# Resistance from a Spin That Recovers

A magnetic domain wall is a thin region in which the magnetization turns from one direction to the opposite one. Many people expect such a wall to resist a current because some electrons fail to turn their spins with it and come out pointing the wrong way. On this view, a wall that every spin follows successfully should cost nothing.

The figure tests this idea for a free-electron model with rough values for a cobalt-based wire. The width parameter $\Delta$ sets how gently the magnetization turns: at the wall's centre it rotates by one radian per length $\Delta$. "Majority" and "minority" mean spin along and against the local magnetization.

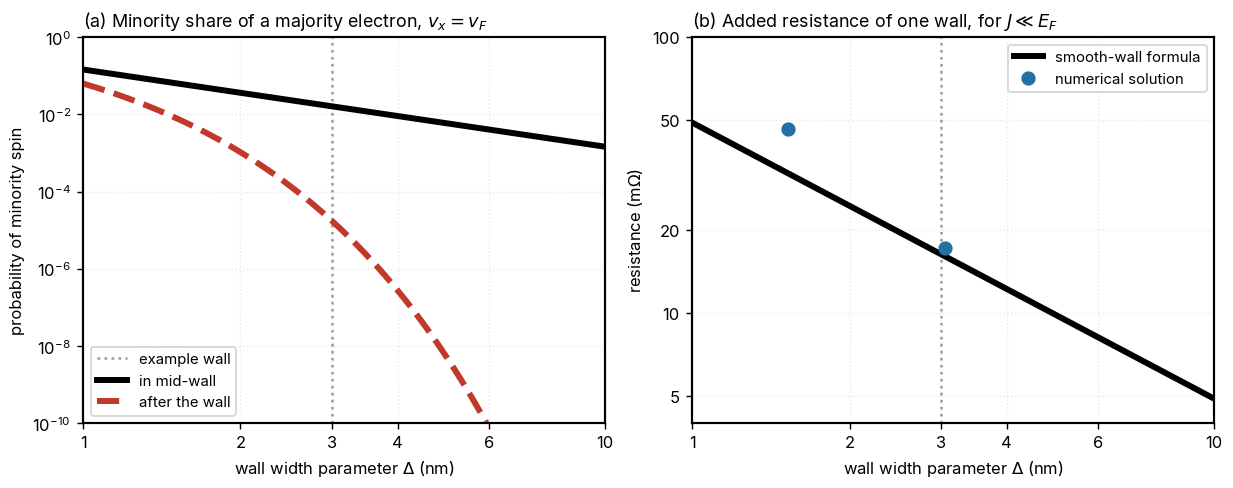

Begin with the dashed red curve in panel (a), the chance that a fast majority electron leaves the wall as a minority electron. Follow it from the dotted line at 3 nm to 6 nm. It falls by about five powers of ten. If these lost electrons caused the resistance, doubling the wall width would all but abolish it. Now make the same step along the black line in panel (b). What happens to the resistance there is far milder, so the cause must lie elsewhere.

It lies in the solid black curve of panel (a). While the magnetization is turning, the electron's spin does not point exactly along it, but tilts slightly out of the plane of rotation. A tilted spin is a majority spin with a small minority part. When the rotation fades out smoothly at the far side, the tilt fades too, and the electron leaves almost purely majority. But inside the wall it has met impurities in its mixed state.

That matters because the two kinds of electron scatter at different rates. In this wire the minority rate is five times the majority rate. Let $p$ be the minority share in mid-wall. The majority electron's scattering rate, in units of its normal value, becomes

$$(1-p)\times 1+p\times 5=1+4p .$$

Read $p$ from the black curve at the dotted line, and you find a rate raised by about 6%. Minority electrons gain from the opposite mixing, but they carry only one sixth of the current, and the net result is a loss. The spin's recovery afterwards does not undo the collisions.

This explanation also has to give the right dependence on width. The tilt is proportional to the rate of rotation, hence to $1/\Delta$. The minority share is a probability, so it goes as the square of the tilt. The stretch of wire in which mixing occurs, however, grows with $\Delta$. Therefore

$$\text{resistance}\;\propto\;\frac{1}{\Delta^2}\times\Delta=\frac{1}{\Delta}.$$

Check both powers on the logarithmic axes. Between 1 and 10 nm, count the decades that the black line drops in panel (a), then those that it drops in panel (b). The difference of one decade is the growing length of the wall.

The blue points, from a numerical solution of the transport problem, show where this simple law holds. Near 3 nm the point almost touches the line. Near 1.5 nm it stands well above it, by nearly half the line's value. The spin needs a certain distance to adjust to a changing rotation, about 0.8 nm here, and the narrower wall is only twice as wide as that. Delayed adjustment and truly lost spins can both add resistance in this range, and the two points alone cannot separate them.

The vertical scale of panel (b) needs one caution. Line and points assume that the exchange energy $J$, half the energy difference between the two spin directions, is much smaller than the Fermi energy $E_F$. For this wire $J/E_F$ is 0.13, and allowing for that lowers the resistance at 3 nm to about 9 mΩ. Mistracking, as the temporary tilt is called, is also only one contribution to a measured wall resistance; spin-orbit effects can add others of similar size.

The idea to keep is that **a passage can be almost perfectly adiabatic from end to end and still cost something on the way**. The final state tells you whether the spin followed the magnetization. The resistance depends on what the electron was while it was being scattered.